# Stopping and straggling parameters from two SiO₂ films

A proton beam that starts with a single energy acquires an energy spread in an oxide film. The spread depends on random energy loss and on the slope of the stopping power. Here the transport equation for the spread is derived and then inverted: exit energies and widths behind two films yield the stopping maximum and the straggling rate.

## Transport of the variance

Let $x$ be the path length, $E$ the mean energy and $S(E)=-dE/dx>0$ the stopping power. A proton has energy $E+\delta$, with $\langle\delta\rangle=0$ and $V=\langle\delta^2\rangle$. Its loss in a layer $dx$ has mean $S(E+\delta)\,dx$ and variance $W\,dx$, and losses in successive layers are independent at given energy. The law of total variance gives

$$V(x+dx)=W\,dx+\operatorname{Var}\left[\delta-S(E+\delta)\,dx\right].$$

For small fluctuations, $S(E+\delta)\approx S(E)+S'(E)\,\delta$. To first order in $dx$,

$$\frac{dV}{dx}=W-2S'(E)\,V .$$

Above the stopping maximum $S'<0$, and the second term widens the distribution. Below it $S'>0$, and the term narrows the distribution.

With $dx=-dE/S$, the equation becomes $dV/dE=-W/S+2(S'/S)V$. Substituting $V=S^2u$ leaves $du/dE=-W/S^3$. An initially monoenergetic beam has $u(E_0)=0$, so

$$V(E)=S(E)^2\int_E^{E_0}\frac{W(\varepsilon)}{S(\varepsilon)^3}\,d\varepsilon .$$

## A model with a stopping maximum

Write $s=E/E_0$. The model takes $W$ independent of energy and

$$k(s)\equiv\frac1S=a\sqrt s+\frac{b}{\sqrt s},\qquad a,b>0 .$$

Setting $dk/ds=0$ gives the position and height of the maximum of $S$:

$$E_m=E_0\frac ba,\qquad S_m=\frac{1}{2\sqrt{ab}} .$$

The path length follows from $x=E_0\int_s^1k(t)\,dt$:

$$x=E_0\left[\tfrac23a\left(1-s^{3/2}\right)+2b\left(1-s^{1/2}\right)\right].$$

The variance is $V=WG$, where $G=E_0J/k(s)^2$ is a length and

$$\begin{aligned}J=\int_s^1k(t)^3dt={}&\tfrac25a^3(1-s^{5/2})+2a^2b(1-s^{3/2})\\&+6ab^2(1-s^{1/2})+2b^3(s^{-1/2}-1).\end{aligned}$$

## The data

The following values were made for this exercise and rounded as data are. Protons of 300 keV cross uniform, freestanding SiO₂ films at normal incidence. Paths are taken as straight, so path length equals thickness. The detector's contribution has been removed from the standard deviations $\sigma=\sqrt V$.

| Film | Thickness $x$ (nm) | Mean exit energy $E$ (keV) | $\sigma$ (keV) |
|---|---:|---:|---:|
| 1 | 1600 | 140.6 | 5.65 |
| 2 | 2300 | 63.9 | 6.62 |

The standard uncertainties are $u_x=$ 2 nm, $u_E=$ 0.2 keV and $u_\sigma=$ 0.05 keV. All errors are independent, and $E_0$ is taken as known.

**Problem.** Infer $E_m$, $S_m$ and $W$, with their uncertainties, and test the model with the remaining width.

## Step 1: invert the exit energies

For film $i$, the path equation is linear in $a$ and $b$:

$$\begin{pmatrix}x_1\\x_2\end{pmatrix}=M\begin{pmatrix}a\\b\end{pmatrix},\qquad
M_{i1}=\tfrac23E_0(1-s_i^{3/2}),\quad M_{i2}=2E_0(1-s_i^{1/2}).$$

Its determinant is

$$\det M=\tfrac43E_0^2(1-\sqrt{s_1})(1-\sqrt{s_2})\left(\sqrt{s_1}+s_1-\sqrt{s_2}-s_2\right).$$

Two different exit energies below $E_0$ therefore give a unique solution. As the exit energies approach each other, the determinant tends to zero.

The data give $a=$ 8.37 nm/keV and $b=$ 2.45 nm/keV. Hence $E_m=$ 87.7 keV and $S_m=$ 110 eV/nm. The maximum lies between the two exit energies, so the beam crosses it in film 2 but not in film 1.

## Step 2: invert a width

Film 2 fixes the straggling rate through $W=\sigma_2^2/G_2$. With $G_2=$ 2630 nm,

$$W=\frac{\sigma_2^2k(s_2)^2}{E_0J(s_2)},$$

which gives $W=$ 0.0167 keV²/nm.

Dropping the slope term would give $V=Wx$, and hence the estimate $\sigma_2^2/x_2$. This is 14.1 % above the result of the full model.

## Step 3: carry the errors through

Perturb $x_i=\int_{E_i}^{E_0}dE/S$. Moving its lower limit contributes $-k_i\,\delta E_i$, where $k_i=k(s_i)$. Therefore

$$\begin{pmatrix}\delta a\\\delta b\end{pmatrix}=K\begin{pmatrix}\delta x_1+k_1\delta E_1\\\delta x_2+k_2\delta E_2\end{pmatrix},\qquad K=M^{-1}.$$

An energy error thus acts as a thickness error $k_i\,\delta E_i$. The combined variance is $r_i^2=u_x^2+k_i^2u_E^2$. From the expressions for $E_m$ and $S_m$,

$$\delta\ln E_m=\frac{\delta b}{b}-\frac{\delta a}{a},\qquad
\delta\ln S_m=-\frac12\left(\frac{\delta a}{a}+\frac{\delta b}{b}\right),$$

and independence of the errors gives

$$\left(\frac{u(E_m)}{E_m}\right)^2=\sum_{j=1}^2\left(\frac{K_{2j}}b-\frac{K_{1j}}a\right)^2r_j^2,$$

$$\left(\frac{u(S_m)}{S_m}\right)^2=\frac14\sum_{j=1}^2\left(\frac{K_{1j}}a+\frac{K_{2j}}b\right)^2r_j^2 .$$

For $W$, the errors of $a$, $b$ and $E_2$ also enter through $G_2$. Define, for each film,

$$q_{ij}=\frac{\partial\ln G_i}{\partial a}K_{1j}+\frac{\partial\ln G_i}{\partial b}K_{2j},\qquad
h_i=\left.\frac{\partial\ln G_i}{\partial E_i}\right|_{a,b}.$$

The derivatives follow from $\ln G=\ln E_0+\ln J-2\ln k$:

$$\frac{\partial\ln G}{\partial a}=\frac1J\frac{\partial J}{\partial a}-\frac{2\sqrt s}{k},\qquad
\frac{\partial\ln G}{\partial b}=\frac1J\frac{\partial J}{\partial b}-\frac{2}{k\sqrt s},$$

$$h=-\frac1{E_0}\left[\frac{k^3}{J}+\frac{a s^{-1/2}-b s^{-3/2}}{k}\right].$$

Collecting each independent error before squaring gives

$$\begin{aligned}\left(\frac{u(W)}W\right)^2={}&\frac{4u_\sigma^2}{\sigma_2^2}+(q_{21}^2+q_{22}^2)u_x^2\\&+\left[q_{21}^2k_1^2+(q_{22}k_2+h_2)^2\right]u_E^2 .\end{aligned}$$

The inferred model parameters are:

| Parameter | Value | Standard uncertainty |
|---|---:|---:|
| $E_m$ (keV) | 87.7 | 3.4 |
| $S_m$ (eV/nm) | 110 | 0.74 |
| $W$ (keV²/nm) | 0.0167 | 4.0 × 10⁻⁴ |

The height of the maximum has a smaller relative uncertainty than its position. The exit energies act on the position with opposite signs: $\delta\ln E_m$ changes by −10.7 % per keV of error in $E_1$ and by 7.34 % per keV of error in $E_2$, to first order.

## Step 4: test the unused width

Film 1 gives a second straggling rate, $W_1=\sigma_1^2/G_1=$ 0.0170 keV²/nm. Let $L=\ln(W_1/W)$ and $D_j=q_{1j}-q_{2j}$. Since both rates use the same $a$ and $b$, their errors must be combined before squaring:

$$\begin{aligned}u(L)^2={}&4u_\sigma^2\left(\frac1{\sigma_1^2}+\frac1{\sigma_2^2}\right)+(D_1^2+D_2^2)u_x^2\\
&+\left[(D_1k_1+h_1)^2+(D_2k_2-h_2)^2\right]u_E^2 .\end{aligned}$$

The data yield $L=$ 0.0207 with $u(L)=$ 0.025. The discrepancy is less than two standard uncertainties, so at that threshold the two widths are consistent with one energy-independent $W$.

Does the width behind film 1 fall on the curve that film 2 fixes? The plot shows $\sigma$ against the mean energy for $E_0=$ 300 keV, with $a$, $b$ and $W$ held at their inferred values, together with $\sqrt{Wx}$, which omits the slope term. The full curve passes through the film 2 point by construction and close to the film 1 point, lies above $\sqrt{Wx}$ at both, and turns downward only at an energy below $E_m$.

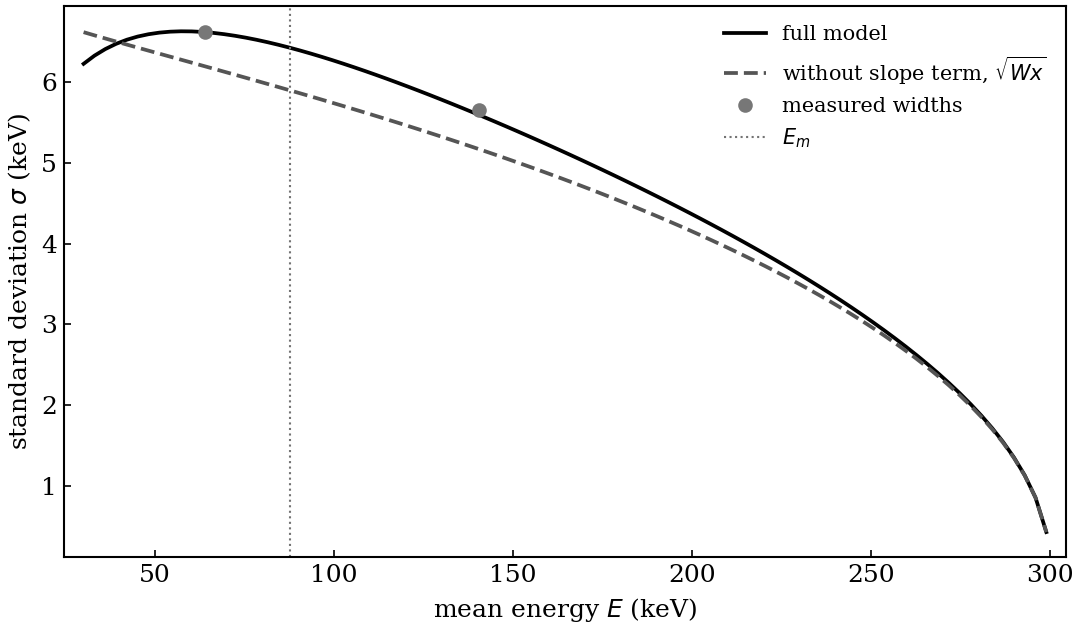

